# Predicting $C_{10}$ from $C_6$ and $C_8$

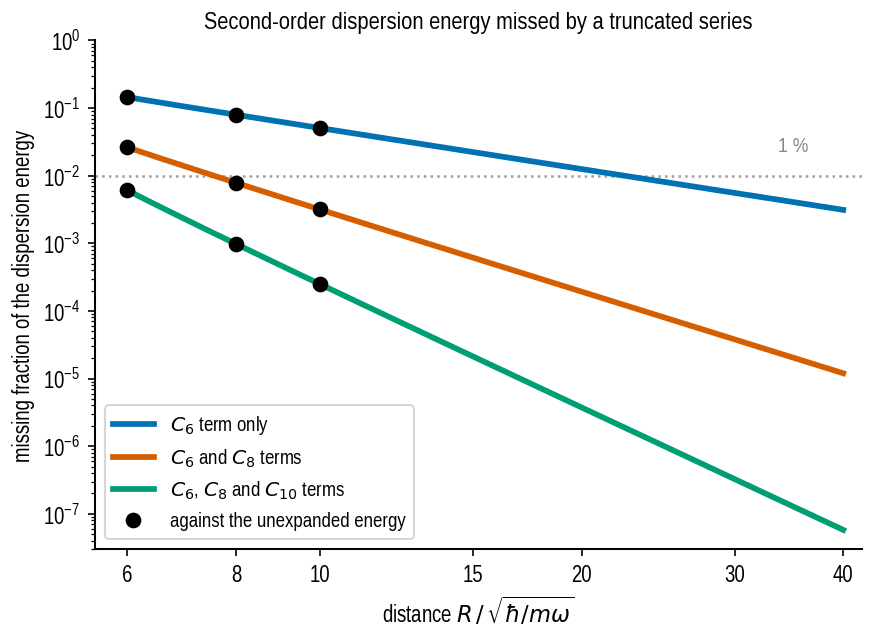

## Exercise

A Drude oscillator is a simple model of a polarizable atom: a charge $-q$ of mass $m$, bound by a spring of frequency $\omega$ to a fixed core of charge $+q$. Two identical oscillators at distance $R$ attract each other. In second-order perturbation theory, with the travel time of light neglected, the dispersion energy at large distance is

$$E=-\frac{C_6}{R^6}-\frac{C_8}{R^8}-\frac{C_{10}}{R^{10}}-\dots$$

The coloured lines show the fraction of this energy that is lost when the series is cut short. The black dots show the same fraction measured against an energy calculated without expanding the Coulomb coupling in $1/R$.

You are given a new pair of identical oscillators. Its charge, mass and frequency are unknown. You know only that $C_8/C_6=45\ \text{bohr}^2$.

1. Find $C_{10}/C_6$ for this pair.
2. From what distance, in bohr, do the $C_6$ and $C_8$ terms together miss less than 1 % of the dispersion energy?
3. How many times farther apart must the oscillators be for $C_6$ alone to do as well?

## Solution

**What the lines measure.** At large $R$ the missing part is dominated by the first term left out, and the total by $C_6/R^6$. With $\ell=\sqrt{\hbar/m\omega}$ and $x=R/\ell$, the blue and orange lines therefore approach

$$f_{\text{blue}}\approx\frac{C_8}{C_6\,\ell^2}\,\frac1{x^2},\qquad f_{\text{orange}}\approx\frac{C_{10}}{C_6\,\ell^4}\,\frac1{x^4}.$$

The figure confirms these powers. Between $x=20$ and $x=40$ the blue line drops by a factor of about 4 and the orange line by about 16.

**The two pure numbers.** Read the heights of both lines at their right-hand ends, where the neglected terms matter least. Multiply the blue height by $40^2$ and the orange height by $40^4$. The products are close to 5 and 31, so

$$\frac{C_8}{C_6}\approx5\,\ell^2,\qquad \frac{C_{10}}{C_6}\approx31\,\ell^4.$$

These numbers hold for every pair of identical oscillators. Each second-order coefficient is proportional to $q^4$, so the charge cancels in the ratios, and $\ell$, which sets the width of the oscillating charge cloud, is the only length left.

**1. The new pair.** The given ratio fixes the length:

$$\ell^2\approx\frac{45}{5}\ \text{bohr}^2=9\ \text{bohr}^2,\qquad \ell\approx3\ \text{bohr}.$$

Hence

$$\frac{C_{10}}{C_6}\approx31\times 9^2\ \text{bohr}^4\approx2.5\times10^3\ \text{bohr}^4.$$

Eliminating $\ell$ gives a rule without any oscillator parameters:

$$\frac{C_6C_{10}}{C_8^2}\approx\frac{31}{5^2}\approx1.2 .$$

Within the model, $C_{10}$ is not free once $C_6$ and $C_8$ are known. A real atom need not obey this rule, so an independently known $C_{10}$ would test how well the oscillator represents it.

**2. The 1 % distance.** Find where the orange line crosses the dotted line and multiply the reading on the horizontal axis by 3 bohr. The result is about 23 bohr. The crossing lies between two black dots that sit on the orange line, so the unexpanded energy supports the reading.

**3. The price of dropping $C_8$.** The blue line crosses the same dotted line much farther to the right. Dividing its crossing distance by the orange one gives a factor of about 3. This factor needs no conversion to bohr: changing $\ell$ stretches both distances equally, so it is the same for every identical pair in this model.